# Half-transit delay of the drain high-field region

Electrons that cross a drain region of length $X$ at constant velocity $v$ under a uniform weighting field add a delay $X/(2v)$ to the drain current. The delay is shorter than the transit time because the drain terminal carries current while the electrons are still on their way. For a uniform weighting field it is half the transit time. Two derivations follow: one counts induced charge in time, the other solves for the alternating field.

## Model and conventions

The coordinate $x$ runs from the drain-side edge of the gate, $x=0$, to the end of the high-field region, $x=X$. Electrons move towards positive $x$.

- The electron current $i_c(x,t)$ is the magnitude of electron charge that passes $x$ per unit time. It is positive for motion towards the drain.
- The terminal current $i_d(t)$ is positive when conventional current enters the drain from the external circuit.
- Small signals vary as $e^{i\omega t}$ with $\omega>0$, so a delay $\tau_d$ appears as $e^{-i\omega\tau_d}$.
- The transfer factor is $G(\omega)=i_d/i_0$, where $i_0$ is the amplitude of $i_c$ at $x=0$.

The factor $G$ is defined at zero alternating voltage across the region. Since $v$ is constant, an alternating voltage does not change the electron current. By linearity it adds a separate capacitive current, which is not part of $G$.

The result to be derived is

$$
G(\omega)=e^{-i\theta}\,\frac{\sin\theta}{\theta},\qquad \theta=\frac{\omega X}{2v}.
$$

## Route 1: induced charge and a rectangular pulse

**Step 1: charge induced on the drain.** Let $W(x)$ be the weighting potential: the dimensionless potential with the drain at 1, all other electrodes at 0 and no space charge. Consider a packet of charge $-q_0$ at $x$ while all electrodes are grounded. Green's reciprocity theorem, applied to these two situations, gives

$$
Q_d\cdot 1+(-q_0)\,W(x)=0
\quad\Rightarrow\quad
Q_d=q_0W(x).
$$

Constant electrode voltages and fixed charges add a constant to $Q_d$, which drops out of its time derivative.

**Step 2: current from one packet.** The model takes $W=0$ up to $x=0$, $W=x/X$ inside the region and $W=1$ beyond it. The weighting field therefore has the uniform magnitude $1/X$. A packet that enters at $t=0$ is at $x=vt$, so

$$
i_d(t)=q_0\frac{dW}{dx}v=\frac{q_0v}{X},\qquad 0<t<\tau,\qquad \tau=\frac{X}{v}.
$$

The current is zero before and after this interval. The area of the pulse is $q_0$, so the terminal has supplied the full packet charge by the time the packet leaves the region.

**Step 3: a continuous stream.** A stream is a sum of packets. The terminal current at time $t$ collects contributions from all packets that entered during the preceding interval $\tau$:

$$
i_d(t)=\frac1\tau\int_0^\tau i_c(0,t-u)\,du.
$$

The terminal current is a running average of the entering current. For a ramp $i_c(0,t)=at$ that has lasted longer than $\tau$, this average is

$$
i_d(t)=a\left(t-\frac{\tau}{2}\right).
$$

The ramp reappears at the terminal with a delay of half the transit time.

**Step 4: sinusoidal signal.** With $i_c(0,t)=i_0e^{i\omega t}$,

$$
G(\omega)=\frac1\tau\int_0^\tau e^{-i\omega u}\,du
=\frac{1-e^{-i\omega\tau}}{i\omega\tau}.
$$

Put $\omega\tau=2\theta$ and use $1-e^{-2i\theta}=2i\,e^{-i\theta}\sin\theta$. The quotient becomes $e^{-i\theta}\sin\theta/\theta$, which is the stated result.

## Route 2: continuity, Gauss's law and the voltage condition

This route uses no weighting potential. The region is a planar slab of cross-section $A$ and uniform permittivity $\varepsilon$, between equipotential planes at $x=0$ and $x=X$.

**Step 1: the charge wave.** Let $\lambda$ be the magnitude of the alternating electron charge per unit length, so that $i_c=\lambda v$. Continuity requires $i\omega\lambda+v\,d\lambda/dx=0$. Hence

$$
\lambda(x)=\frac{i_0}{v}e^{-i\omega x/v},\qquad
i_c(x)=i_0e^{-i\omega x/v}.
$$

**Step 2: the field.** The electrons are negative, so Gauss's law for the alternating field $E$ along $x$ reads $\varepsilon A\,dE/dx=-\lambda$. Integration from 0 to $x$ gives

$$
E(x)=E(0)-\frac{i_0}{i\omega\varepsilon A}\left(1-e^{-i\omega x/v}\right).
$$

**Step 3: the voltage condition.** Zero alternating voltage means $\int_0^XE\,dx=0$. This fixes the remaining constant:

$$
E(0)=\frac{i_0}{i\omega\varepsilon A}
\left[1-\frac{1-e^{-i\omega X/v}}{i\omega X/v}\right].
$$

**Step 4: the total current.** Conventional current that enters at the drain flows towards negative $x$. Conduction and displacement current in that direction add up to

$$
i_d=i_c(x)-i\omega\varepsilon A\,E(x).
$$

Its derivative with respect to $x$ is $-i\omega\lambda+i\omega\lambda=0$, so any plane may be used. At $x=0$,

$$
i_d=i_0-i\omega\varepsilon A\,E(0)
=i_0\,\frac{1-e^{-i\omega X/v}}{i\omega X/v}.
$$

The permittivity and the cross-section have cancelled. With $\omega X/v=2\theta$ and the half-angle factorisation $1-e^{-2i\theta}=2i\,e^{-i\theta}\sin\theta$, this is again $G=e^{-i\theta}\sin\theta/\theta$.

**Where the other half of the transit time goes.** At the plane $x=X$ the conduction current is $i_0e^{-2i\theta}$, which is delayed by the full time $X/v$. The displacement current there is the difference $i_0(G-e^{-2i\theta})$. To first order in $\omega$,

$$
e^{-2i\theta}\approx1-\frac{i\omega X}{v},\qquad
G-e^{-2i\theta}\approx\frac{i\omega X}{2v}.
$$

The sum is $1-i\omega X/(2v)$. The displacement current thus cancels half of the first-order lag of the conduction current.

## Reading the delay from the transfer factor

For $0<\theta<\pi$ the factor $\sin\theta/\theta$ is positive, so the phase of $G$ is $-\theta$. The added delay is

$$
\tau_d=-\frac{d\arg G}{d\omega}=\frac{X}{2v}.
$$

The low-frequency expansion $G\approx1-i\omega X/(2v)$ gives the same delay. Using $X/v$ instead would double both the added delay and the phase lag.

## Numbers for a model transistor

Take a model of a GaN HEMT with a gate length of 60 nm at a drain bias of 10 V. Assume that 2 V of this bias drops outside the high-field region, that the mean field inside the region is 0.1 V/nm, and that the electron velocity is 1.5 × 10⁵ m/s. The voltage left for the region, divided by the mean field, gives its length $X$. The signal frequency is set to 200 GHz.

| Quantity | Value in the model |
|---|---|
| Region length $X$ | 80 nm |
| Full transit time $X/v$ | 0.533 ps |
| Added delay $X/(2v)$ | 0.267 ps |
| Phase lag $\theta$ | 19.2 degrees |
| Magnitude $\sin\theta/\theta$ | 0.981 |

At the same velocity, an electron crosses the length of the gate in 0.400 ps. The added drain delay is 0.667 times this crossing time. Counting the full transit time would put the ratio at 1.33. These values follow from the assumed voltage split, field and velocity, and belong to the model.

Position $x$ varies across the high-field region in the plot of the lagging parts $-\mathrm{Im}(i/i_0)$ of the currents, with the frequency fixed at 200 GHz, the velocity at 1.5 × 10⁵ m/s and the region length at 80 nm. The conduction part grows towards the drain while the displacement part falls and changes sign, so that their sum keeps the terminal value 0.323 at every plane. At $x=X$ the conduction part reaches 0.621, and the negative displacement part cancels nearly half of it.

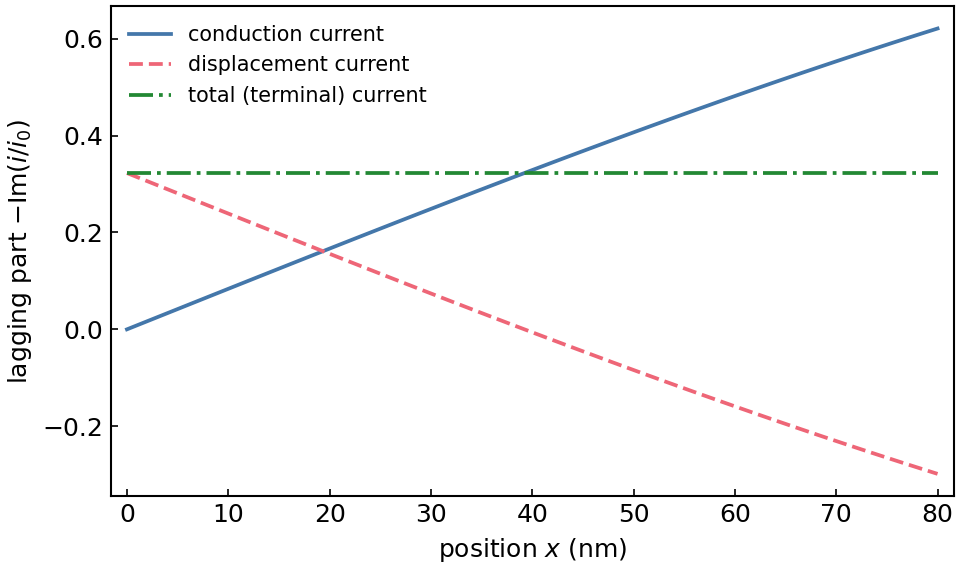

## What each route assumes

**Both routes** assume a constant velocity that the alternating field does not change. They neglect diffusion, and no electrons are trapped, released or generated inside the region. The fields are quasi-static, and $G$ refers to zero alternating voltage across the region.

**Route 1** needs a linear dielectric with a symmetric, time-independent permittivity, because it uses reciprocity. Planar geometry is not required: the electrode layout enters through $W(x)$ along the electron path. The uniform slope $1/X$ is a separate premise. If $W$ rises from 0 to 1 with another slope, the packet argument gives

$$
G(\omega)=\int_0^X\frac{dW}{dx}e^{-i\omega x/v}\,dx,
\qquad
\tau_d(\omega\to0)=\frac1v\int_0^Xx\,\frac{dW}{dx}\,dx.
$$

The factor one half is therefore the mean position $X/2$ under a uniform weighting field, divided by $X$.

**Route 2** needs planar equipotential boundaries, a field along $x$ and a uniform permittivity. It does not postulate a weighting field. Its geometry implies a uniform one, since Gauss's law makes the field constant in an empty slab of uniform permittivity. The half-transit delay then follows from charge continuity and the condition of zero alternating voltage.